\section*{KPZ exponents of a one-dimensional growth front}

\subsection*{Statement}

Let $h(x,t)$ be the height of a growth front above a line. On large scales let it follow the Kardar--Parisi--Zhang (KPZ) equation
\begin{equation}
\partial_t h=\nu\,\partial_x^2h+\frac{\lambda}{2}(\partial_xh)^2+\eta ,
\qquad \nu>0,\quad \lambda\neq0,
\label{kpz}
\end{equation}
where $\eta$ is Gaussian white noise of zero mean and
\begin{equation}
\langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'),\qquad D>0 .
\label{noise}
\end{equation}
Let $\alpha$ be the roughness exponent, $z$ the dynamic exponent and $\beta$ the growth exponent. Under the premises listed below,
\begin{equation}
\alpha=\frac12,\qquad z=\frac32,\qquad \beta=\frac{\alpha}{z}=\frac13 .
\label{result}
\end{equation}
The width $W$ of an initially flat front thus grows as $t^{1/3}$ before the finite length of the line is felt. On a periodic line of $N$ sites its stationary value grows as $N^{1/2}$, and the time to reach that value scales as $N^{3/2}$.

\subsection*{Premises and conventions}

Lengths and heights are measured in lattice sites. Time is measured in monolayers, one monolayer being $N$ arrivals on $N$ sites. Angle brackets denote averages over the noise.

\textbf{1. Dynamics.} Equation \eqref{kpz} is given a definite meaning by a chain of heights $h_i$ with slopes $u_i=h_{i+1}-h_i$:
\begin{equation}
\dot h_i=\nu(u_i-u_{i-1})+G_i+\eta_i,\qquad
G_i=\frac{\lambda}{6}\left(u_i^2+u_iu_{i-1}+u_{i-1}^2\right),
\label{chain}
\end{equation}
with $\langle\eta_i(t)\eta_j(t')\rangle=2D\,\delta_{ij}\,\delta(t-t')$. For a slowly varying profile both slopes in $G_i$ tend to $\partial_xh$, so $G_i$ tends to $\frac{\lambda}{2}(\partial_xh)^2$, and $u_i-u_{i-1}$ tends to $\partial_x^2h$. The chain has $N\geq3$ sites and is closed with a mean slope $s$, so that $h_{i+N}=h_i+Ns$ and $\sum_iu_i=Ns$.

\textbf{2. Scaling limit.} Let $v(s)$ be the mean stationary growth rate at slope $s$ on a chain whose length has been taken to infinity. There are exponents $\alpha$ and $z$ for which the rescaled front
\begin{equation}
H_b(x,t)=b^{-\alpha}\left[h(bx,b^zt)-v(0)\,b^zt\right]
\label{rescale}
\end{equation}
has a limit as $b\to\infty$. In this limit the stationary height differences have a finite, non-zero variance, and the growth rate responds to a tilt with a finite, non-zero coefficient.

\textbf{3. Finite lines.} For large $N$ and $t$, a front that starts flat with $s=0$ has the width
\begin{equation}
W(N,t)=N^{\alpha}f\!\left(\frac{t}{N^z}\right),\qquad
W^2=\left\langle\frac1N\sum_i(h_i-\bar h)^2\right\rangle ,
\label{fv}
\end{equation}
where $\bar h$ is the mean height. The function $f$ tends to a positive constant at large argument. At small argument $W$ has a non-zero leading form that does not depend on $N$.

The proof has four steps: the stationary law of the slopes, the value of $\alpha$, the relation between $\alpha$ and $z$, and the growth law.

\subsection*{Step 1: the stationary law is Gaussian}

\textbf{Claim.} The slopes of the chain have the stationary density
\begin{equation}
P=\frac1Z\exp\left(-\frac1A\sum_i\frac{u_i^2}{2}\right),\qquad A=\frac{D}{\nu},
\label{gauss}
\end{equation}
on the hyperplane $\sum_iu_i=Ns$. The coefficient $\lambda$ does not enter it.

\textbf{Proof.} The Fokker--Planck equation of the chain is
\begin{equation}
\partial_tP=-\sum_i\frac{\partial}{\partial h_i}\Big\{\left[\nu(u_i-u_{i-1})+G_i\right]P\Big\}
+D\sum_i\frac{\partial^2P}{\partial h_i^2}.
\label{fp}
\end{equation}
The drift depends on slopes alone. Integrating over the mean height therefore leaves the same operator acting on functions of the slopes, and $P$ can be inserted directly.

The height $h_i$ enters $u_i$ with sign $-1$ and $u_{i-1}$ with sign $+1$. Hence
\begin{equation}
\frac{\partial P}{\partial h_i}=\frac{u_i-u_{i-1}}{A}\,P,\qquad
D\,\frac{\partial P}{\partial h_i}=\nu(u_i-u_{i-1})P .
\label{balance}
\end{equation}
The diffusive current thus cancels the current of the linear drift at every site. What remains is the nonlinear part,
\begin{equation}
\sum_i\frac{\partial(G_iP)}{\partial h_i}
=P\sum_i\left[\frac{\partial G_i}{\partial h_i}+\frac{G_i(u_i-u_{i-1})}{A}\right].
\label{nonlinear}
\end{equation}
Its two terms are
\begin{align}
\frac{\partial G_i}{\partial h_i}&=\frac{\lambda}{6}(u_{i-1}-u_i),\\
G_i(u_i-u_{i-1})&=\frac{\lambda}{6}\left(u_i^3-u_{i-1}^3\right).
\end{align}
Both are differences between neighbouring sites, so both sums vanish around the closed chain. The right-hand side of \eqref{fp} is therefore zero.

It remains to exclude a loss of probability at infinite slope. It\^o's formula and the second telescoping sum give
\begin{equation}
\frac{d}{dt}\left\langle\sum_iu_i^2\right\rangle
=-2\nu\left\langle\sum_i(u_i-u_{i-1})^2\right\rangle+4DN\leq4DN ,
\label{energy}
\end{equation}
first for the process stopped at a large slope, and then without the stop, because the bound does not depend on where the stop is placed. The time-reversed process has $-\lambda$ in place of $\lambda$ and obeys the same bound. Neither process explodes, so $P$ is invariant. The noise $\eta_{i+1}-\eta_i$ acts in every direction of the hyperplane, which makes the transition densities positive. By Doob's theorem the law of the slopes then converges to $P$ from any initial front. $\square$

\subsection*{Step 2: the roughness exponent}

Write $u_i=s+w_i$. Since $\sum_iw_i=0$, the exponent in \eqref{gauss} separates into a constant and $\sum_iw_i^2$. The $w_i$ are therefore independent Gaussian variables of variance $A$ projected onto the hyperplane of zero sum:
\begin{equation}
\langle w_iw_j\rangle=A\left(\delta_{ij}-\frac1N\right).
\label{cov}
\end{equation}
This law is the same for every tilt $s$. For $s=0$, a height difference over $\ell$ sites is a sum of $\ell$ slopes, so
\begin{equation}
\left\langle(h_{i+\ell}-h_i)^2\right\rangle=A\,\ell\left(1-\frac{\ell}{N}\right),\qquad 0\leq\ell\leq N.
\label{bridge}
\end{equation}
For $N\to\infty$ at fixed $\ell$ this becomes $A\ell$. Under the rescaling \eqref{rescale} the variance over a distance $x$ is
\begin{equation}
\left\langle[H_b(x,t)-H_b(0,t)]^2\right\rangle=b^{-2\alpha}A\,b|x|=A\,b^{1-2\alpha}|x| .
\end{equation}
Premise 2 requires a finite, non-zero limit, which gives $\alpha=1/2$.

The stationary width follows from the same variance. The mean squared deviation from $\bar h$ equals half the mean squared difference over all ordered pairs of sites, hence
\begin{equation}
W_{\rm st}^2=\frac{1}{2N}\sum_{\ell=0}^{N-1}A\,\ell\left(1-\frac{\ell}{N}\right)
=\frac A3\,\frac{N^2-1}{4N}.
\label{wsat}
\end{equation}
For large $N$ the width is $W_{\rm st}=\frac12\sqrt{AN/3}$, in agreement with $W\propto N^{\alpha}$.

\subsection*{Step 3: tilt invariance and the dynamic exponent}

\textbf{Continuum form.} Let $h$ solve \eqref{kpz}, and define
\begin{equation}
h'(x,t)=h(x+\lambda st,\,t)+sx+\frac{\lambda}{2}s^2t .
\label{tilt}
\end{equation}
With the derivatives of $h$ taken at the shifted point,
\begin{equation}
\partial_th'=\partial_th+\lambda s\,\partial_xh+\frac{\lambda}{2}s^2,\qquad
\frac{\lambda}{2}(\partial_xh')^2=\frac{\lambda}{2}(\partial_xh)^2+\lambda s\,\partial_xh+\frac{\lambda}{2}s^2 .
\end{equation}
The added terms are equal, so $h'$ solves \eqref{kpz} with the noise $\eta(x+\lambda st,t)$. Since the noise is white in time, the shift enters its covariance at $t=t'$, where it is the same for both points. The shifted noise therefore has the covariance \eqref{noise}. A tilt thus has two effects besides the added slope: the pattern moves with velocity $-\lambda s$, and the growth rate rises by $\lambda s^2/2$.

\textbf{Chain form.} The second effect can be computed on the chain without a continuum limit. In the stationary state the mean of $u_i-u_{i-1}$ is zero, and \eqref{cov} gives
\begin{equation}
v_N(s)=\langle G_i\rangle
=\frac{\lambda}{6}\left[3s^2+2\left(1-\frac1N\right)A-\frac AN\right]
=\frac{\lambda}{2}s^2+\lambda A\left(\frac13-\frac1{2N}\right).
\label{velocity}
\end{equation}
For $N\to\infty$ this yields
\begin{equation}
v(s)-v(0)=\frac{\lambda}{2}s^2 .
\label{vs}
\end{equation}
The noise strength shifts $v(0)$ but leaves the coefficient of $s^2$ unchanged.

\textbf{Scaling.} Give the rescaled front $H_b$ a fixed mean slope $S$. By \eqref{rescale}, the original front then has the slope $s=b^{\alpha-1}S$. The growth rate of $H_b$ is
\begin{equation}
b^{z-\alpha}\left[v(b^{\alpha-1}S)-v(0)\right]
=\frac{\lambda_b}{2}S^2,\qquad \lambda_b=\lambda\,b^{\alpha+z-2}.
\label{flow}
\end{equation}
Premise 2 requires $\lambda_b$ to have a finite, non-zero limit. With $\lambda\neq0$ this means
\begin{equation}
z=2-\alpha .
\label{sumrule}
\end{equation}
Inserting $\alpha=1/2$ gives $z=3/2$.

The condition $\lambda\neq0$ is essential. For $\lambda=0$ a mode of wavenumber $k$ decays at the rate $2\nu(1-\cos k)$, which tends to $\nu k^2$ at small $k$. The slowest mode has $k=2\pi/N$, so the relaxation time scales as $N^2$ and $z$ equals two. If this value is put into \eqref{flow} with $\alpha=1/2$, then $\lambda_b=\lambda b^{1/2}$. A non-zero $\lambda$ thus grows under rescaling and is incompatible with this value of $z$ under premise 2.

\subsection*{Step 4: the growth law}

Put $y=t/N^z$. Equation \eqref{fv} can be written as
\begin{equation}
W=t^{\alpha/z}\,y^{-\alpha/z}f(y).
\end{equation}
At fixed $t$, a change of $N$ changes $y$ alone. By premise 3 the leading form of $W$ at small $y$ does not depend on $N$. The factor $y^{-\alpha/z}f(y)$ therefore tends to a positive constant $C$, and
\begin{equation}
W=C\,t^{\beta},\qquad \beta=\frac{\alpha}{z}=\frac{1/2}{3/2}=\frac13 .
\label{growth}
\end{equation}
At large $y$ the function $f$ is constant, and $W$ takes its stationary value proportional to $N^{1/2}$. This completes the proof of \eqref{result}. $\square$

\subsection*{Time scales from the coefficients}

The tilt law also supplies reference times. In the stationary state of an infinite chain with $s=0$, the mean slope of a segment of $\ell$ sites has variance $A\ell/\ell^2=A/\ell$. A tilt of the root-mean-square size $\sqrt{A/\ell}$ moves the pattern at the speed $|\lambda|\sqrt{A/\ell}$. The time to cross the segment at this speed is
\begin{equation}
T_\ell=\frac{\ell^{3/2}}{|\lambda|\sqrt A}.
\label{drift}
\end{equation}
Its power of $\ell$ equals $z$. The diffusion time over the same segment is $\ell^2/\nu$. The two times agree at
\begin{equation}
\ell_c=\frac{\nu^2}{\lambda^2A},\qquad
t_c=\frac{\ell_c^2}{\nu}=\frac{\nu^3}{\lambda^4A^2},
\label{cross}
\end{equation}
and for $\ell>\ell_c$ the drift time is the shorter one. The times $t_c$ and $T_N$ serve below as the lower and upper reference times for the growth law.

\subsection*{Illustration: ballistic deposition on a line}

In ballistic deposition a particle falls on a randomly chosen site $i$ and sticks at its first contact:
\begin{equation}
h_i\;\rightarrow\;\max\left(h_{i-1},\,h_i+1,\,h_{i+1}\right).
\label{bd}
\end{equation}
If a neighbour is more than one site higher than column $i$, the particle sticks to the side of the taller neighbour, and the sites between the old top of column $i$ and the particle stay empty as pores. The rule \eqref{bd} also makes the growth rate depend on tilt. An arrival at $i$ raises the front there by at least $h_{i+1}-h_i$ and by at least $h_{i-1}-h_i$. Averaged over the sites of a line with mean slope $s$, these bounds are $s$ and $-s$, so the growth rate is at least $|s|$ per monolayer and is unbounded in the tilt.

The illustration adds the premise that the large-scale front of this process follows \eqref{chain} with $\lambda>0$. The line has 10000 sites and periodic ends, and the front starts flat. The coefficients are assumed round values in units of sites and monolayers: $\nu=$ 1, $D=$ 2 and $\lambda=$ 1. They give $A=$ 2. The numbers below belong to this model.

\textbf{Stationary width.} Equation \eqref{wsat} gives $W_{\rm st}=$ 40.8 sites.

\textbf{Reference times.} Equation \eqref{cross} gives $t_c=$ 0.250 monolayers, and \eqref{drift} with $\ell=N$ gives $T_N=$ 7.07 × 10⁵ monolayers. Depositing for the time $T_N$ takes 7.07 × 10⁹ particles.

The plot below compares the diffusion time $\ell^2/\nu$ with the drift time $T_\ell$ for $\lambda=$ 1 and for a weaker nonlinearity, $\lambda=$ 0.1, with $\nu=$ 1 and $D=$ 2 held fixed. For the weaker nonlinearity the two times cross at $\ell_c=$ 50 sites, and beyond this length the drift time, with its smaller power of $\ell$, is the shorter one. For the coefficients of the illustration the drift time is the shorter one over the whole range shown, because $\ell_c=$ 0.5 lies below one site.

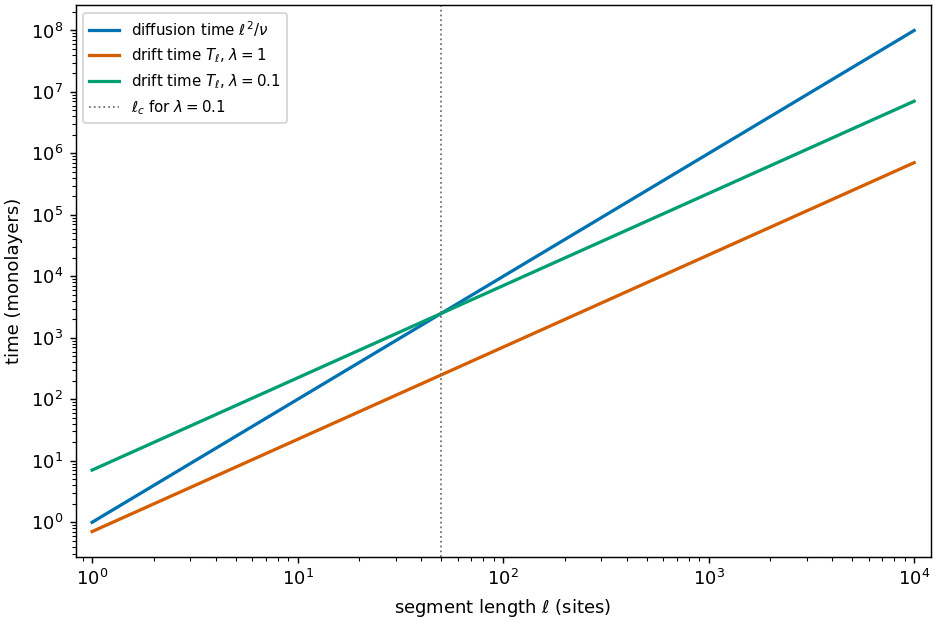

\textbf{Growth.} Compare the widths after 100 and 10000 monolayers. The earlier time is 400 times $t_c$, and $T_N$ is 70.7 times the later time. Both times lie between the reference times, and the model is taken to follow \eqref{growth} there. The width then grows by the factor
\begin{equation}
\frac{W(t_2)}{W(t_1)}=\left(\frac{t_2}{t_1}\right)^{1/3},
\end{equation}
which is 4.64. With $\lambda=0$ the exponent would be $\alpha/z=1/4$, and the factor would be 3.16.

\textbf{Line length.} Doubling the number of sites multiplies the stationary width by 1.41 and the reference time $T_N$ by 2.83.